\section*{Photoassociation near threshold: level positions and free--bound strengths}

\paragraph{Conventions.}
Two atoms of reduced mass $\mu$ at separation $R$ move on a ground potential $V_g(R)$ with $V_g(\infty)=0$, or on an excited potential $V_e(R)$ with $V_e(\infty)=D$. The ground pair collides in an $s$ wave with energy $E=\hbar^2k^2/2\mu$. The excited pair is taken without a centrifugal term. Its level $v=0,1,\dots$ has energy $E_v$ and binding energy $B_v=D-E_v>0$. Light of angular frequency $\omega$ has the detuning $\Delta=\omega-D/\hbar<0$.

The reduced radial functions are real and normalised by $\int\psi_v^2\,dR=1$ for a bound level and $\int u_Eu_{E'}\,dR=\delta(E-E')$ for the ground continuum. The light acts in first order, and the electronic transition matrix element is taken independent of $R$. By the golden rule, the strength of a line is then proportional to
\begin{equation}
S_v=\left|\int_0^\infty\psi_v(R)\,u_E(R)\,dR\right|^2 ,
\label{eq:S}
\end{equation}
which has the dimension of an inverse energy. Retardation, hyperfine structure, spontaneous decay and couplings between adiabatic potentials are left out of the model.

\subsection*{Problem 1. The LeRoy--Bernstein law}

Let $V_e=D-C_n/R^n$, with $C_n>0$ and $n>2$, beyond a fixed radius $R_1$. Inside $R_1$ the potential stays below $D$ until it reaches a repulsive wall of nonzero slope. Find $B_v$ near threshold from the WKB condition, and give the level spacing.

\paragraph{Solution.}
With inner and outer turning points $R_-$ and $R_t$, the WKB condition is
\begin{equation}
v+\frac12=\frac1\pi\int_{R_-}^{R_t}q\,dR,\qquad
q=\frac{\sqrt{2\mu\,[E_v-V_e(R)]}}{\hbar}.
\label{eq:wkb}
\end{equation}
We read it as defining a continuous function $v(E_v)$. For $n>2$ the integral converges at $E_v=D$ and defines the threshold index $v_D$, which need not be an integer. Since $q$ vanishes at both limits, differentiation gives
\begin{equation}
\frac{dv}{dE_v}=\frac{\mu}{\pi\hbar^2}\int_{R_-}^{R_t}\frac{dR}{q}.
\label{eq:dens}
\end{equation}
Replace $V_e$ by its power-law tail all the way to $R=0$. This alters the integrand in the fixed interval $R<R_1$, so the integral changes by an amount that stays bounded as $B_v\to0$. With $R_t=(C_n/B_v)^{1/n}$ and $\xi=R/R_t$,
\begin{equation}
\frac{dv}{dE_v}=\frac{\sqrt{2\mu}}{2\pi\hbar}\,\frac{R_t}{\sqrt{B_v}}
\int_0^1\frac{d\xi}{\sqrt{\xi^{-n}-1}}+O(1).
\end{equation}
Taking $\xi^n$ as the variable turns the integral into Euler's beta integral,
\begin{equation}
\int_0^1\frac{d\xi}{\sqrt{\xi^{-n}-1}}
=\frac{\sqrt\pi}{n}\,\frac{\Gamma(\frac12+\frac1n)}{\Gamma(1+\frac1n)}.
\end{equation}
The leading term of $dv/dE_v$ is proportional to $B_v^{-(n+2)/2n}$. Integration from $E_v$ to $D$ supplies a factor $2n/(n-2)$ and gives
\begin{equation}
v_D-v=\frac{B_v^{(n-2)/2n}}{H_n}+O(B_v),\qquad
H_n=\sqrt{\frac{\pi}{2\mu}}\;
\frac{\hbar\,(n-2)\,\Gamma(1+\frac1n)}{C_n^{1/n}\,\Gamma(\frac12+\frac1n)}.
\end{equation}
The exponent $(n-2)/2n$ is less than one, so the first term dominates near threshold. Solving for $B_v$ gives the LeRoy--Bernstein law and the spacing,
\begin{equation}
D-E_v=\bigl[H_n(v_D-v)\bigr]^{2n/(n-2)},\qquad
\frac{dE_v}{dv}=\frac{2n}{n-2}\,\frac{B_v}{v_D-v}.
\label{eq:lb}
\end{equation}
At this order the inner potential enters through the single number $v_D$. For a resonant dipole tail, $n=3$, the exponent is six:
\begin{equation}
B_v=H_3^6\,(v_D-v)^6,\qquad
H_3^6=\frac{1}{\gamma^6C_3^2}\left(\frac{\pi\hbar^2}{2\mu}\right)^3,
\label{eq:lb3}
\end{equation}
where $\gamma=\Gamma(5/6)/\Gamma(4/3)=1.264$.

\subsection*{Problem 2. The Condon point}

Take $V_e=D-C_3/R^3$ and $V_g=-C_6/R^6$. Find the detuning at which level $v$ is resonant, and the separation at which the overlap in \eqref{eq:S} has a stationary phase.

\paragraph{Solution.}
Energy conservation, $E+\hbar\omega=E_v$, gives
\begin{equation}
\hbar|\Delta|=B_v+E .
\label{eq:res}
\end{equation}
The product $\psi_vu_E$ contains the difference of the phases of the two waves. This difference is stationary where the local wavenumbers, and hence the kinetic energies, are equal: $E-V_g=E_v-V_e$. The Condon point $R_C$ therefore obeys
\begin{equation}
V_e(R_C)-V_g(R_C)=\hbar\omega,\qquad\text{or}\qquad
\frac{C_3}{R_C^3}-\frac{C_6}{R_C^6}=\hbar|\Delta| .
\end{equation}
For $R_C^3\gg C_6/C_3$ we drop the ground potential and obtain
\begin{equation}
R_C=\left(\frac{C_3}{\hbar|\Delta|}\right)^{1/3}
=R_t\left(1+\frac{E}{B_v}\right)^{-1/3}.
\label{eq:RC}
\end{equation}
For $E\ll B_v$ the Condon point lies just inside the outer turning point.

\subsection*{Problem 3. The bound function at its turning point}

Find the normalised $\psi_v$ near $R_t$, where the potential has the slope $F=V_e'(R_t)>0$. For $n=3$, express the condition for linearising the potential through $v_D-v$.

\paragraph{Solution.}
In the well the WKB function is a constant times $q^{-1/2}$ times a sine. We normalise it by replacing the squared sine with its mean $1/2$. The remaining integral is the one in \eqref{eq:dens}, so
\begin{equation}
\psi_v=\left(\frac{dE_v}{dv}\,\frac{2\mu}{\pi\hbar^2q}\right)^{1/2}
\sin\left(\int_R^{R_t}q\,dR'+\frac\pi4\right).
\label{eq:psi}
\end{equation}
Near the turning point put $V_e=E_v+F(R-R_t)$ and define
\begin{equation}
b=\left(\frac{\hbar^2}{2\mu}\,\frac1F\right)^{1/3},\qquad z=\frac{R-R_t}{b}.
\end{equation}
The radial equation becomes $d^2\psi_v/dz^2=z\psi_v$, whose decaying solution is $\mathrm{Ai}(z)$. For large negative $z$,
\begin{equation}
\mathrm{Ai}(z)\simeq\frac{1}{\sqrt\pi\,|z|^{1/4}}
\sin\left(\frac23|z|^{3/2}+\frac\pi4\right).
\end{equation}
Here $q=|z|^{1/2}/b$, so the phase is that of \eqref{eq:psi}. Matching the amplitudes, with $2\mu b/\hbar^2=1/(Fb^2)$, gives
\begin{equation}
\psi_v=\left(\frac1F\,\frac{dE_v}{dv}\right)^{1/2}
\frac1b\,\mathrm{Ai}\!\left(\frac{R-R_t}{b}\right).
\label{eq:airy}
\end{equation}

For $n=3$ the ratio of the quadratic to the linear term of the potential has the magnitude $2|R-R_t|/R_t$, so linearising over a few lengths $b$ requires $b\ll R_t$. Inserting $B_v=C_3/R_t^3$ in \eqref{eq:lb3} gives $(v_D-v)^2=2\gamma^2\mu C_3/(\pi\hbar^2R_t)$. With $F=3C_3/R_t^4$ it follows that
\begin{equation}
\left(\frac{b}{R_t}\right)^3=\frac{\hbar^2R_t}{6\mu C_3}
=\frac{\gamma^2}{3\pi\,(v_D-v)^2}.
\label{eq:small}
\end{equation}
The condition is therefore $v_D-v\gg1$. The same matching supplies the phase $\pi/4$ that the outer turning point contributes to \eqref{eq:wkb}, so this condition is also a premise of \eqref{eq:lb3}.

\subsection*{Problem 4. The ground scattering function}

The ground potential has the tail $-C_6/R^6$ and the scattering length $a$, defined by the zero-energy solution $u_0\to R-a$ at large $R$. Find $u_E$ at low energy, and the length outside which it is a free wave.

\paragraph{Solution.}
Define the van der Waals length $R_w=\frac12(2\mu C_6/\hbar^2)^{1/4}$. In the tail the zero-energy equation is $u_0''=-16R_w^4u_0/R^6$. Writing $u_0$ as $\sqrt R$ times a function of $\zeta=2R_w^2/R^2$ turns it into Bessel's equation of order $1/4$. The combination that tends to $R-a$ is
\begin{equation}
u_0=\sqrt{R_wR}\;\Gamma(\tfrac34)\,J_{-1/4}(\zeta)
-a\sqrt{\frac{R}{R_w}}\;\Gamma(\tfrac54)\,J_{1/4}(\zeta),
\label{eq:u0}
\end{equation}
as the power series of the Bessel functions show:
\begin{equation}
u_0=R\left[1-\frac43\frac{R_w^4}{R^4}+\dots\right]
-a\left[1-\frac45\frac{R_w^4}{R^4}+\dots\right].
\end{equation}
The tail thus changes each term by a fraction of order $(R_w/R)^4$.

For $R\gg R_w$ the energy-normalised solution is the free wave with amplitude $(2\mu/\pi\hbar^2k)^{1/2}=(k/\pi E)^{1/2}$ and phase $kR+\delta$. If $kR_w\ll1$ and $k|a|\ll1$, there is a range $R_w\ll R\ll1/k$ in which this wave is proportional to $R+\delta/k$. Comparison with $R-a$ gives $\delta=-ka$ to first order in $k$, so that
\begin{equation}
u_E=\sqrt{\frac{k}{\pi E}}\;\sin\bigl[k(R-a)\bigr]\qquad(R\gg R_w).
\label{eq:free}
\end{equation}
The same comparison fixes the amplitude further in:
\begin{equation}
u_E=\sqrt{\frac{k}{\pi E}}\;k\,u_0(R)\qquad(kR\ll1).
\label{eq:inner}
\end{equation}

\subsection*{Problem 5. The reflection approximation}

Evaluate $S_v$ by keeping the contribution from the neighbourhood of $R_C$, with $R_C\gg R_w$. Specialise to $n=3$ and locate the zeros of the strength.

\paragraph{Solution.}
Outside $R_t$ the bound function decays, and inside $R_C$ the integrand oscillates. We use \eqref{eq:airy} and \eqref{eq:free} around the stationary point and extend the integral over the whole $z$ axis, with a convergence factor $e^{\lambda z}$, $\lambda\to0^+$. Inverting the Fourier representation of the Airy function gives
\begin{equation}
\mathrm{Ai}(z)=\frac1{2\pi}\int_{-\infty}^{\infty}e^{i(p^3/3+pz)}\,dp,\qquad
\int_{-\infty}^{\infty}\mathrm{Ai}(z)\,e^{ipz}\,dz=e^{-ip^3/3}.
\end{equation}
Set $p=kb$, multiply by $e^{ik(R_t-a)}$ and take the imaginary part:
\begin{equation}
\int\psi_vu_E\,dR=\left(\frac1F\frac{dE_v}{dv}\,\frac{k}{\pi E}\right)^{1/2}
\sin\left[k(R_t-a)-\frac{(kb)^3}{3}\right].
\end{equation}
In the linear potential $R_t-R_C=E/F=k^2b^3$, so the argument of the sine equals
\begin{equation}
k(R_C-a)+\frac23(kb)^3 .
\label{eq:phase}
\end{equation}
For $(kb)^3\ll1$ we drop the last term. The function $\mathrm{Ai}(z)/b$, whose area is one, then acts as a delta function at $R_C$, and we obtain the reflection approximation
\begin{equation}
S_v=\frac{dE_v}{dv}\,\frac{u_E(R_C)^2}{F}.
\label{eq:refl}
\end{equation}
Through \eqref{eq:RC}, the strengths as a function of detuning map out the squared ground function as a function of separation.

For $n=3$ we have $dE_v/dv=6B_v/(v_D-v)$ and $F=3B_v/R_t$. Their ratio is $2R_t/(v_D-v)$, in which $R_t$ may be replaced by $R_C$ for $E\ll B_v$. Hence
\begin{equation}
S_v=\frac{2kR_C}{\pi E\,(v_D-v)}\,\sin^2\bigl[k(R_C-a)\bigr].
\label{eq:final}
\end{equation}
This expression vanishes at the detunings
\begin{equation}
\hbar|\Delta_j|=\frac{C_3}{(a+j\pi/k)^3},
\label{eq:nodes}
\end{equation}
for those integers $j$ whose radius $a+j\pi/k$ meets the premises above. In particular, $j=0$ requires $a\gg R_w$.

When $k|R_C-a|\ll1$, expanding the sine gives $S_v\propto kR_C(R_C-a)^2/(v_D-v)$, which is the Wigner threshold law $S_v\propto\sqrt E$. If also $R_C\gg|a|$, the relations $R_C\propto B_v^{-1/3}$ and $v_D-v\propto B_v^{1/6}$ give $S_v\propto B_v^{-7/6}$.

\subsection*{Problem 6. The purely long-range $0_g^-$ potential}

Each atom has one valence electron. One atom is in an $s$ orbital and the other in a $p$ orbital, whose $P_{3/2}$ level lies an energy $A$ above $P_{1/2}$. Let $D$ be the $S+P_{3/2}$ limit, and neglect the overlap of the orbitals of different atoms. With the $z$ axis along the molecule, the Hamiltonian relative to $D$ is
\begin{equation}
\frac{\mathbf d_1\cdot\mathbf d_2-3d_{1z}d_{2z}}{4\pi\epsilon_0R^3}
+\frac A3\,\bigl[2(\mathbf l\cdot\mathbf s)-1\bigr],
\end{equation}
where $\mathbf d_{1,2}$ are the dipole operators, and $\mathbf l$ and $\mathbf s$ belong to the $p$ electron, in units of $\hbar$. Write $|m\rangle=(|p_m,s\rangle+|s,p_m\rangle)/\sqrt2$, with Condon--Shortley phases. The $0_g^-$ states are combinations of the two spin triplets
\begin{equation}
|\Pi\rangle=\frac{|{+1}\rangle|{\downarrow\downarrow}\rangle+|{-1}\rangle|{\uparrow\uparrow}\rangle}{\sqrt2},\qquad
|\Sigma\rangle=|0\rangle\,\frac{|{\uparrow\downarrow}\rangle+|{\downarrow\uparrow}\rangle}{\sqrt2}.
\end{equation}
Find the upper adiabatic potential in this space, its tail, its minimum and its turning points.

\paragraph{Solution.}
Define $C_3=|\langle s|d_z|p_0\rangle|^2/4\pi\epsilon_0$. The dipole term exchanges the excitation between the atoms and conserves $m$ and the spins. It is diagonal in this basis, with the value $C_3/R^3$ for $\Pi$ and $-2C_3/R^3$ for $\Sigma$.

From $\mathbf l\cdot\mathbf s=l_zs_z+\frac12(l_+s_-+l_-s_+)$, the diagonal elements of $\mathbf l\cdot\mathbf s$ are $-1/2$ for $\Pi$ and $0$ for $\Sigma$, and the off-diagonal element is $1/\sqrt2$. With $x=C_3/(AR^3)$, the Hamiltonian in the basis $(\Pi,\Sigma)$ is
\begin{equation}
A\begin{pmatrix}x-\frac23&\frac{\sqrt2}{3}\\[3pt]\frac{\sqrt2}{3}&-2x-\frac13\end{pmatrix}.
\end{equation}
Its upper eigenvalue gives
\begin{equation}
V_e=D+A\,w(x),\qquad
w(x)=\frac{\sqrt{1-2x+9x^2}-1-x}{2}.
\label{eq:pot}
\end{equation}
For small $x$, $w=-x+2x^2+\dots$, so the tail is $D-C_3/R^3$ with the $C_3$ just defined.

The condition $w'=0$ reads $9x-1=\sqrt{1-2x+9x^2}$, with the solution $x=2/9$, where $w=-1/9$. The well therefore has the depth $A/9$ at $R_e=(9/2)^{1/3}(C_3/A)^{1/3}$.

For the turning points put $w=-\eta$ with $\eta=B_v/A$. The secular equation becomes $2x^2-(1-\eta)x+\eta(1-\eta)=0$, with the roots
\begin{equation}
x_\pm=\frac{1-\eta\pm\sqrt{(1-\eta)(1-9\eta)}}{4}.
\end{equation}
At threshold $x_+=1/2$, so the whole well lies outside $R_{\rm in}=(2C_3/A)^{1/3}$. Its inner wall is produced by the dipole and spin--orbit terms, which makes the state purely long-range. Since $w'(1/2)=2/3$ and $dx/dR=-3x/R$, the slope of the wall at $R_{\rm in}$ has the magnitude $F_{\rm in}=A/R_{\rm in}$.

\subsection*{Problem 7. A model of Na$_2$ below $3S+3P_{3/2}$}

Model the $0_g^-$ state of Na$_2$ by \eqref{eq:pot}, with atoms of mass 23 amu. Use the assumed round parameters $C_3=6\,E_ha_0^3$, $A/h=500$ GHz, $C_6=1500\,E_ha_0^6$ and, for the triplet ground channel, $a=60\,a_0$. Here $E_h$ is the hartree and $a_0$ the Bohr radius. All results below are those of this model. The collision energy is $E/k_B=0.1$ mK.

(a) Find the dimensions of the well and $v_D$. (b) Find the binding energies, Condon points and strengths for $v=16$, $19$, $22$ and $25$. (c) Check the premises, including the effect of the inner wall. (d) Locate the zero $j=1$ of the strength.

\paragraph{Solution.}
(a) The reduced mass is half the atomic mass. The depth of the well is $A/9h=55.6$ GHz, its minimum lies at $R_e=70.8\,a_0$, and $R_{\rm in}=54.1\,a_0$. With $R=R_0x^{-1/3}$ and $R_0=(C_3/A)^{1/3}$, condition \eqref{eq:wkb} becomes
\begin{equation}
v+\frac12=\frac\Lambda3\int_{x_-}^{x_+}\frac{\sqrt{-w(x)-\eta}}{x^{4/3}}\,dx,\qquad
\Lambda=\frac{R_0\sqrt{A}\sqrt{2\mu}}{\pi\hbar}=24.37.
\label{eq:full}
\end{equation}
Numerical integration at $\eta=0$ gives $v_D=38.64$.

(b) Equation \eqref{eq:lb3} gives $H_3^6/h=18.8$ Hz. The collision energy corresponds to $E/h=2.08$ MHz and $1/k=274\,a_0$. In the table, $B_v$ follows from \eqref{eq:lb3}, $R_C$ from \eqref{eq:res} and \eqref{eq:RC}, and $S_v$ from \eqref{eq:final}. The column $B_v^{\rm WKB}$ is the numerical solution of \eqref{eq:full}.

\begin{center}
\begin{tabular}{cccccc}
\hline
$v$ & $B_v/h$ (MHz) & $B_v^{\rm WKB}/h$ (MHz) & $R_C/a_0$ & $\sin^2[k(R_C-a)]$ & $hS_v$ (GHz$^{-1}$)\\
\hline
16 & 2540.8 & 2488.0 & 249 & 0.406 & 4.97\\
19 & 1083.0 & 1071.1 & 331 & 0.698 & 13.1\\
22 & 400.7 & 398.6 & 461 & 0.988 & 30.5\\
25 & 121.6 & 121.3 & 683 & 0.584 & 32.6\\
\hline
\end{tabular}
\end{center}

The sixth-power law exceeds the WKB binding energy of the full potential by 2.1\% at $v=16$. The excess falls from row to row and is 0.21\% at $v=25$.

(c) The van der Waals length is $R_w=44.5\,a_0$, so that $kR_w=0.16$ and $ka=0.22$. The conditions that require a large $R_C$ are tightest at $v=16$. There $\frac43(R_w/R_C)^4$ is 0.14\%, and $R_C$ is 40 times $(C_6/C_3)^{1/3}$. The other small parameters grow with $v$. At $v=25$ they are $b/R_t=0.097$, $(kb)^3=0.014$ and $E/B_v=0.017$.

The inner wall supplies a second Condon point, which lies near $R_{\rm in}$ when $B_v$ and $C_6/R_{\rm in}^6$ are both small compared with $A$. We apply \eqref{eq:refl} there with the slope $F_{\rm in}$ and the ground function \eqref{eq:inner}. The ratio of the inner to the outer overlap amplitude then has the magnitude
\begin{equation}
r_v=\left(\frac{3B_vR_{\rm in}}{AR_C}\right)^{1/2}
\frac{k\,|u_0(R_{\rm in})|}{|\sin[k(R_C-a)]|}.
\end{equation}
Equation \eqref{eq:u0} gives $u_0(R_{\rm in})=-15.1\,a_0$. Among the four levels the ratio is largest at $v=16$, where it is 0.50\%.

As a check without WKB or Airy functions, we diagonalise the radial Hamiltonian with the potential \eqref{eq:pot} on a grid, and integrate the eigenfunction $v=22$ against the wave \eqref{eq:free}. This gives $B_{22}/h=398$ MHz and $hS_{22}=30.3$ GHz$^{-1}$. These differ from the sixth-power law and the reflection formula by 0.7\% and 0.6\%, respectively.

(d) The zero $j=1$ lies at $R_C=a+\pi/k=922\,a_0$, where the phase term dropped from \eqref{eq:phase} is 0.033 rad. By \eqref{eq:nodes} its detuning is $|\Delta_1|/2\pi=50.3$ MHz. Equations \eqref{eq:res} and \eqref{eq:lb3} convert this into the index
\begin{equation}
v=v_D-\frac{(\hbar|\Delta_1|-E)^{1/6}}{H_3}=26.9.
\end{equation}
At this collision energy the $0_g^-$ series of the model therefore has a minimum of strength at the level $v=27$, whose Condon point lies nearest to this node of the ground scattering function.

The plot below shows the strength \eqref{eq:final} against the detuning for $E/k_B=0.1$ mK and $a=60\,a_0$, with $v$ treated as continuous and the four levels of the table marked. The envelope, obtained by replacing the squared sine with one, rises steadily towards threshold. The strength touches it near $v=22$, where $R_C$ lies at an antinode of the ground wave, and falls to zero at $|\Delta_1|/2\pi=50.3$ MHz, where $R_C$ reaches the node.

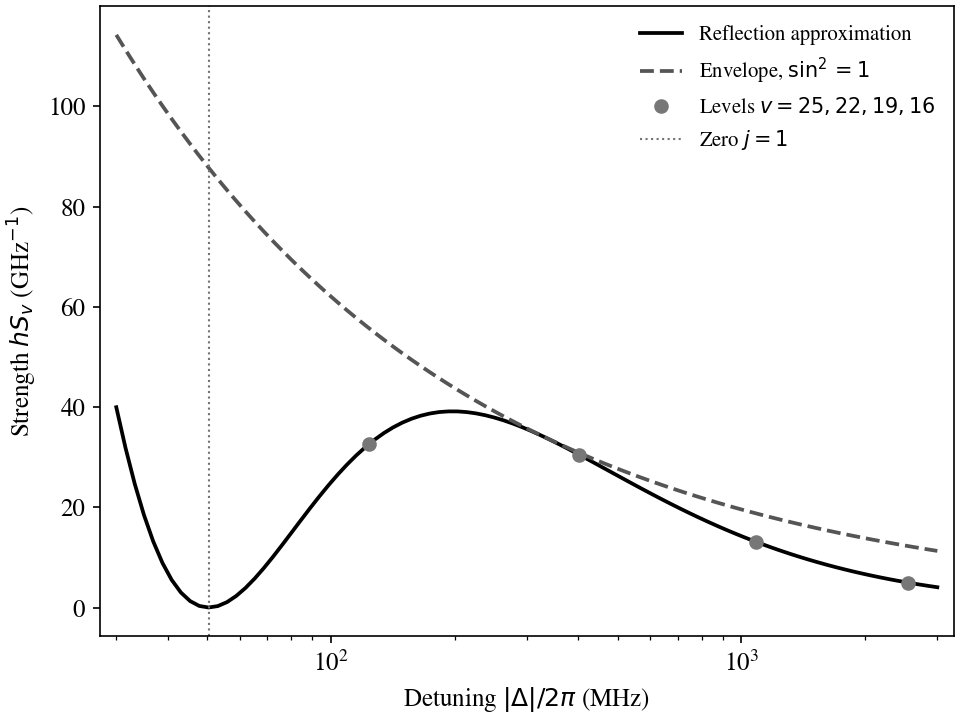

